\section*{Halogen leverage on the composition of a codeposited alloy}

\subsection*{Premises and conventions}

I deposit a solid solution of two elements A and Z from the chlorides $\mathrm{ACl}_m$ and $\mathrm{ZCl}_n$ with hydrogen. I want to know how the HCl in the gas moves the composition of the solid, and which quantities have to be held fixed for that question to have an answer. My premises are these.

\begin{enumerate}
\item The temperature $T$ is uniform and fixed. The gas is ideal. Every symbol $p_i$ is the partial pressure at the growing surface divided by the standard pressure $p^\circ = 1$ bar, so $p_i$ is a pure number.
\item The solid is one phase with atomic fractions $x_A$ and $x_Z$, both positive, and $x_A+x_Z=1$. It dissolves no hydrogen and no chlorine. It is an ideal solution, and I neglect the pressure dependence of its chemical potentials.
\item Surface and strain energies are left out.
\end{enumerate}

Chemical potentials are counted per molecule or per atom:
\begin{equation}
\mu_i=\mu_i^\circ+k_BT\ln p_i \quad\text{(gas)},\qquad
\mu_A=\mu_A^\circ+k_BT\ln x_A,\quad \mu_Z=\mu_Z^\circ+k_BT\ln x_Z \quad\text{(solid)}.
\label{eq:mu}
\end{equation}
The standard states of the solid are the pure elements in the structure of the solution.

\subsection*{Step 1: the driving force of each deposition reaction}

The two reactions are
\begin{equation}
\mathrm{ACl}_m+\tfrac m2\,\mathrm{H_2}\rightleftharpoons \mathrm{A(alloy)}+m\,\mathrm{HCl},
\qquad
\mathrm{ZCl}_n+\tfrac n2\,\mathrm{H_2}\rightleftharpoons \mathrm{Z(alloy)}+n\,\mathrm{HCl}.
\label{eq:reactions}
\end{equation}
Let the first advance by $d\xi_A$ at fixed temperature and total pressure. With $G=\sum_i N_i\mu_i$, the change is $dG=\sum_i\mu_i\,dN_i+\sum_i N_i\,d\mu_i$. The second sum vanishes in each phase by the Gibbs--Duhem relation. Inserting the stoichiometric changes $dN_i$ gives $dG=-\mathcal A_A\,d\xi_A$ with the affinity
\begin{equation}
\mathcal A_A=\mu_{\mathrm{ACl}_m}+\tfrac m2\mu_{\mathrm{H_2}}-\mu_A-m\,\mu_{\mathrm{HCl}} .
\label{eq:affdef}
\end{equation}
A positive affinity means that deposition lowers $G$.

I collect the standard terms in
\begin{equation}
\Delta G_A^\circ=\mu_A^\circ+m\mu_{\mathrm{HCl}}^\circ-\mu_{\mathrm{ACl}_m}^\circ-\tfrac m2\mu_{\mathrm{H_2}}^\circ,
\qquad K_A=\exp\!\left(-\frac{\Delta G_A^\circ}{k_BT}\right),
\label{eq:K}
\end{equation}
and define $\Delta G_Z^\circ$ and $K_Z$ in the same way for the second reaction, with $n$ in place of $m$. The logarithms of the hydrogen and HCl pressures in \eqref{eq:affdef} combine as
\begin{equation}
\tfrac m2\ln p_{\mathrm{H_2}}-m\ln p_{\mathrm{HCl}}=-m\ln r,
\qquad r\equiv\frac{p_{\mathrm{HCl}}}{p_{\mathrm{H_2}}^{1/2}} .
\label{eq:r}
\end{equation}
Hydrogen and HCl therefore enter through the single variable $r$. Writing $p_A$ and $p_Z$ for the two chloride pressures, I have
\begin{equation}
\mathcal A_A=k_BT\ln\frac{a_A}{x_A},\quad a_A\equiv K_A\,p_A\,r^{-m};
\qquad
\mathcal A_Z=k_BT\ln\frac{a_Z}{x_Z},\quad a_Z\equiv K_Z\,p_Z\,r^{-n}.
\label{eq:aff}
\end{equation}

\subsection*{Step 2: the composition law}

At full equilibrium between gas and alloy both reactions can run either way, since all reactants and products are present. $G$ is then stationary against $\xi_A$ and $\xi_Z$ separately, and both affinities vanish:
\begin{equation}
x_A=K_A\,p_A\,r^{-m},\qquad x_Z=K_Z\,p_Z\,r^{-n}.
\label{eq:each}
\end{equation}
Dividing the first by the second gives
\begin{equation}
\boxed{\;\frac{x_A}{x_Z}=K\,\frac{p_A}{p_Z}\left(\frac{p_{\mathrm{HCl}}}{p_{\mathrm{H_2}}^{1/2}}\right)^{n-m},\qquad K=\frac{K_A}{K_Z}.\;}
\label{eq:law}
\end{equation}
The sign of the exponent follows from the chlorine balance. A larger $r$ opposes each deposition by one power per chlorine atom in the chloride, so the element with more chlorine per atom loses more.

Other gas species, such as lower chlorides, do not alter \eqref{eq:law}. They add further equilibrium conditions and leave the two in \eqref{eq:each} as they stand. The pressures in the law are those at the surface, after such species have formed.

\subsection*{Step 3: what can be held fixed at full equilibrium}

The ratio \eqref{eq:law} carries less information than the pair \eqref{eq:each}. Adding the pair and using $x_A+x_Z=1$ gives
\begin{equation}
K_A\,p_A\,r^{-m}+K_Z\,p_Z\,r^{-n}=1 .
\label{eq:sum}
\end{equation}
For given $p_A$ and $p_Z$ the left side falls strictly from infinity to zero as $r$ runs from zero to infinity. One value of $r$ satisfies it. Hence, if I fix both chloride pressures and keep full equilibrium, $r$ is fixed and so is the composition. HCl can then change together with hydrogen at constant $r$, which leaves $x_A$ where it was.

The lever appears when I fix the ratio $\varphi=p_A/p_Z$ and let the common level of the chlorides follow. Substituting $p_A=\varphi p_Z$ in \eqref{eq:sum} and solving for $p_Z$,
\begin{equation}
p_Z=\frac{r^{\,n}}{K_Z\,(1+y)},\qquad y\equiv K\varphi\,r^{\,n-m},
\label{eq:pz}
\end{equation}
and \eqref{eq:law} with $x_Z=1-x_A$ gives
\begin{equation}
x_A=\frac{y}{1+y}.
\label{eq:xa}
\end{equation}
Since $dy/d\ln r=(n-m)y$ and $dx_A/dy=1/(1+y)^2$,
\begin{equation}
\left(\frac{\partial x_A}{\partial\ln r}\right)_{T,\varphi}=(n-m)\,\frac{y}{(1+y)^2}=(n-m)\,x_A\,x_Z .
\label{eq:lever}
\end{equation}
Both fractions are positive, so the derivative vanishes if and only if $m=n$. With $\ln r=\ln p_{\mathrm{HCl}}-\tfrac12\ln p_{\mathrm{H_2}}$, the separate levers at fixed $\varphi$ are
\begin{equation}
\frac{\partial x_A}{\partial\ln p_{\mathrm{HCl}}}=(n-m)x_Ax_Z,\qquad
\frac{\partial x_A}{\partial\ln p_{\mathrm{H_2}}}=-\frac{n-m}{2}\,x_Ax_Z .
\label{eq:two}
\end{equation}

\subsection*{Step 4: growth at fixed chloride pressures}

I can fix both chloride pressures and still vary $r$ if I give up full equilibrium and keep a weaker condition. Let the gas supply hold all pressures at the surface, and let each new layer take the composition that lowers $G$ most per deposited atom. For a layer with $x_A=x$ this change is $-(x\mathcal A_A+(1-x)\mathcal A_Z)=k_BT\,\omega(x)$, where by \eqref{eq:aff}
\begin{equation}
\omega(x)=x\ln\frac{x}{a_A}+(1-x)\ln\frac{1-x}{a_Z}.
\label{eq:omega}
\end{equation}
Its derivatives are
\begin{equation}
\omega'(x)=\ln\frac{x}{a_A}-\ln\frac{1-x}{a_Z},\qquad
\omega''(x)=\frac1x+\frac1{1-x}>0 .
\label{eq:domega}
\end{equation}
The single minimum lies where $x_A/a_A=x_Z/a_Z$, which means $\mathcal A_A=\mathcal A_Z$. This is equilibrium of the exchange reaction
\begin{equation}
\mathrm{ACl}_m+\mathrm{Z(alloy)}+(n-m)\,\mathrm{HCl}\rightleftharpoons
\mathrm{A(alloy)}+\mathrm{ZCl}_n+\tfrac{n-m}{2}\,\mathrm{H_2},
\label{eq:exchange}
\end{equation}
the difference of the two reactions in \eqref{eq:reactions}. The condition $x_A/x_Z=a_A/a_Z$ is again \eqref{eq:law}. Normalising the fractions,
\begin{equation}
x_A=\frac{a_A}{S},\quad x_Z=\frac{a_Z}{S},\qquad
S=K_A\,p_A\,r^{-m}+K_Z\,p_Z\,r^{-n},\qquad \omega_{\min}=-\ln S .
\label{eq:S}
\end{equation}
$S$ is the saturation ratio of the gas over the alloy. $S=1$ recovers \eqref{eq:sum}, and for $S>1$ the layer grows with a gain of $k_BT\ln S$ per atom. Under this premise HCl does shift the composition at fixed chloride pressures when $m\neq n$, by the same derivative \eqref{eq:lever}, and it changes $S$ at the same time.

\subsection*{Step 5: dilute boron in silicon}

Now A is boron from $\mathrm{BCl_3}$ with $m=3$, and Z is silicon from $\mathrm{SiCl_4}$ with $n=4$. I replace the ideal potential of boron by Henry's law, referred to pure solid boron:
\begin{equation}
\mu_{\mathrm B}=\mu_{\mathrm B}^\circ+k_BT\ln(h\,x_{\mathrm B}),
\label{eq:henry}
\end{equation}
with $h$ independent of $x_{\mathrm B}$ in the dilute range. The electron chemical potential is taken as constant over this range, so ionisation of the boron acceptors is contained in $h$.

The solvent law follows. At fixed $T$ the Gibbs--Duhem relation of the solid reads $x_{\mathrm B}\,d\mu_{\mathrm B}+x_{\mathrm{Si}}\,d\mu_{\mathrm{Si}}=0$. With \eqref{eq:henry} the first term is $k_BT\,dx_{\mathrm B}=-k_BT\,dx_{\mathrm{Si}}$, so
\begin{equation}
d\mu_{\mathrm{Si}}=k_BT\,\frac{dx_{\mathrm{Si}}}{x_{\mathrm{Si}}}
\quad\Longrightarrow\quad
\mu_{\mathrm{Si}}=\mu_{\mathrm{Si}}^\circ+k_BT\ln x_{\mathrm{Si}},
\label{eq:raoult}
\end{equation}
where I integrated from pure silicon. The two potentials differ from \eqref{eq:mu} by the constant $k_BT\ln h$ in that of boron. Every step above therefore carries over with
\begin{equation}
K_{\mathrm B}=\frac1h\exp\!\left(-\frac{\Delta G_{\mathrm B}^\circ}{k_BT}\right),\qquad
K_{\mathrm{Si}}=\exp\!\left(-\frac{\Delta G_{\mathrm{Si}}^\circ}{k_BT}\right),\qquad
K=\frac{K_{\mathrm B}}{K_{\mathrm{Si}}}.
\label{eq:KB}
\end{equation}
Since $n-m=1$,
\begin{equation}
\frac{x_{\mathrm B}}{x_{\mathrm{Si}}}=K\,\frac{p_{\mathrm{BCl_3}}}{p_{\mathrm{SiCl_4}}}\,\frac{p_{\mathrm{HCl}}}{p_{\mathrm{H_2}}^{1/2}} = y .
\label{eq:bsi}
\end{equation}
By \eqref{eq:xa}, $y$ exceeds $x_{\mathrm B}$ by the relative amount $y$, so in the dilute limit $x_{\mathrm B}\to y$ and the boron content is proportional to the HCl pressure at fixed chloride ratio and fixed hydrogen.

The sign of the lever depends on what is held fixed. At full equilibrium \eqref{eq:each} gives
\begin{equation}
x_{\mathrm B}=K_{\mathrm B}\,p_{\mathrm{BCl_3}}\,r^{-3},
\label{eq:fixedb}
\end{equation}
so at fixed $\mathrm{BCl_3}$ pressure, with $\mathrm{SiCl_4}$ following the equilibrium, added HCl lowers the boron content by the third power.

\subsection*{Numerical illustration}

I take $T=$ 1400 K, a hydrogen pressure of 0.8 bar and a chloride ratio $\varphi=p_{\mathrm{BCl_3}}/p_{\mathrm{SiCl_4}}$ of 100 parts per million. For the model I assume $\Delta G_{\mathrm B}^\circ=$ 0.1 eV, $\Delta G_{\mathrm{Si}}^\circ=$ 0.5 eV and $h=$ 20. The results below are those of this model. Equation \eqref{eq:KB} gives $K_{\mathrm B}=$ 0.0218, $K_{\mathrm{Si}}=$ 0.0159 and $K=$ 1.38.

First I set the HCl pressure to 0.1 bar, so $r=$ 0.112. Equations \eqref{eq:xa} and \eqref{eq:pz} give a boron fraction of 15.4 atomic parts per million, in full equilibrium with 9.86 mbar of $\mathrm{SiCl_4}$ and 0.0986 Pa of $\mathrm{BCl_3}$.

Step 5 found that the sign of the lever depends on what is held fixed, and the plot shows this for the boron fraction against the HCl pressure at full equilibrium, with $T=$ 1400 K and hydrogen at 0.8 bar. With the chloride ratio kept at 100 parts per million the boron fraction rises with HCl, and with $\mathrm{BCl_3}$ kept at 0.0986 Pa it falls more steeply. The curves cross at an HCl pressure of 0.1 bar, where both constraints describe the same state.

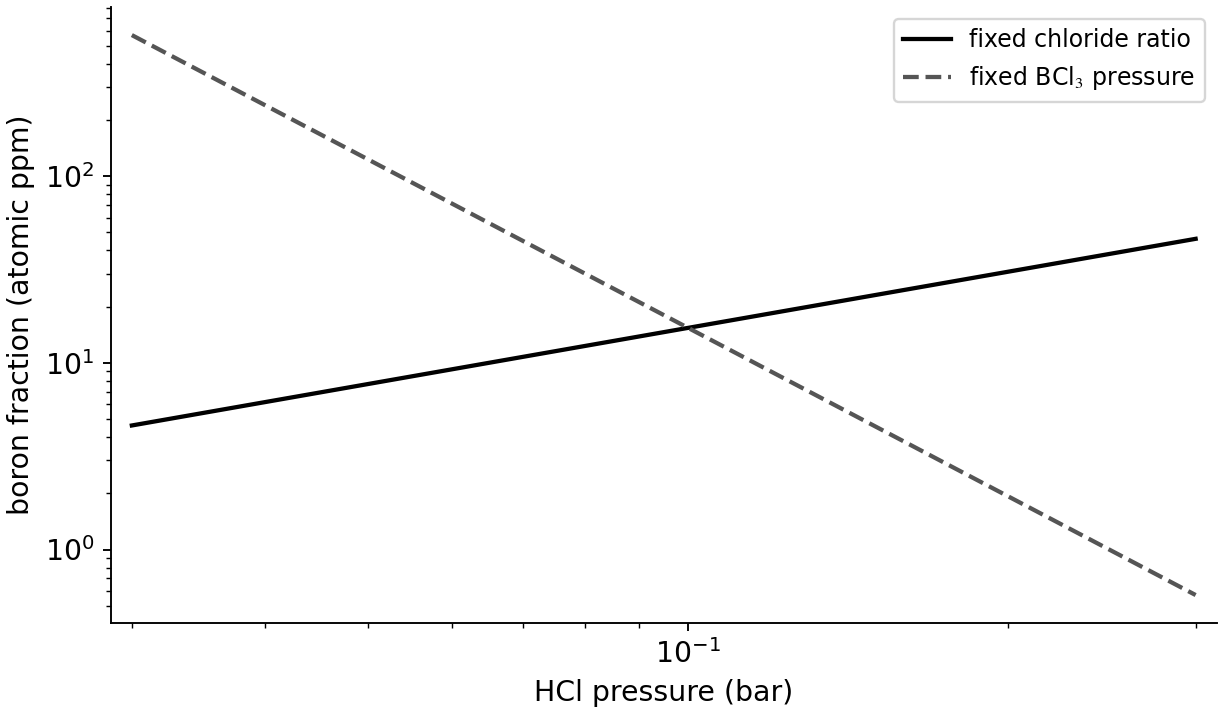

Then I raise HCl to 0.2 bar, so $r=$ 0.224, and compare three constraints.

\begin{itemize}
\item \emph{Fixed chloride ratio, full equilibrium.} The boron fraction becomes 30.8 parts per million, a factor of 2.00. The $\mathrm{SiCl_4}$ pressure has to rise to 158 mbar, a factor of 16.0, and $\mathrm{BCl_3}$ rises by the same factor to 1.58 Pa.
\item \emph{Fixed $\mathrm{BCl_3}$ pressure, full equilibrium.} With $\mathrm{BCl_3}$ kept at 0.0986 Pa, equation \eqref{eq:fixedb} gives 1.92 parts per million. The same change of HCl now lowers the boron content.
\item \emph{Fixed chloride pressures, growth.} I keep the chlorides at 158 mbar and 1.58 Pa and return HCl to 0.1 bar. The saturation ratio \eqref{eq:S} rises from 1 to 16.0, so the film grows. Its boron fraction falls back to 15.4 parts per million, because the composition depends on $\varphi$ and $r$ and both have their first values again.
\end{itemize}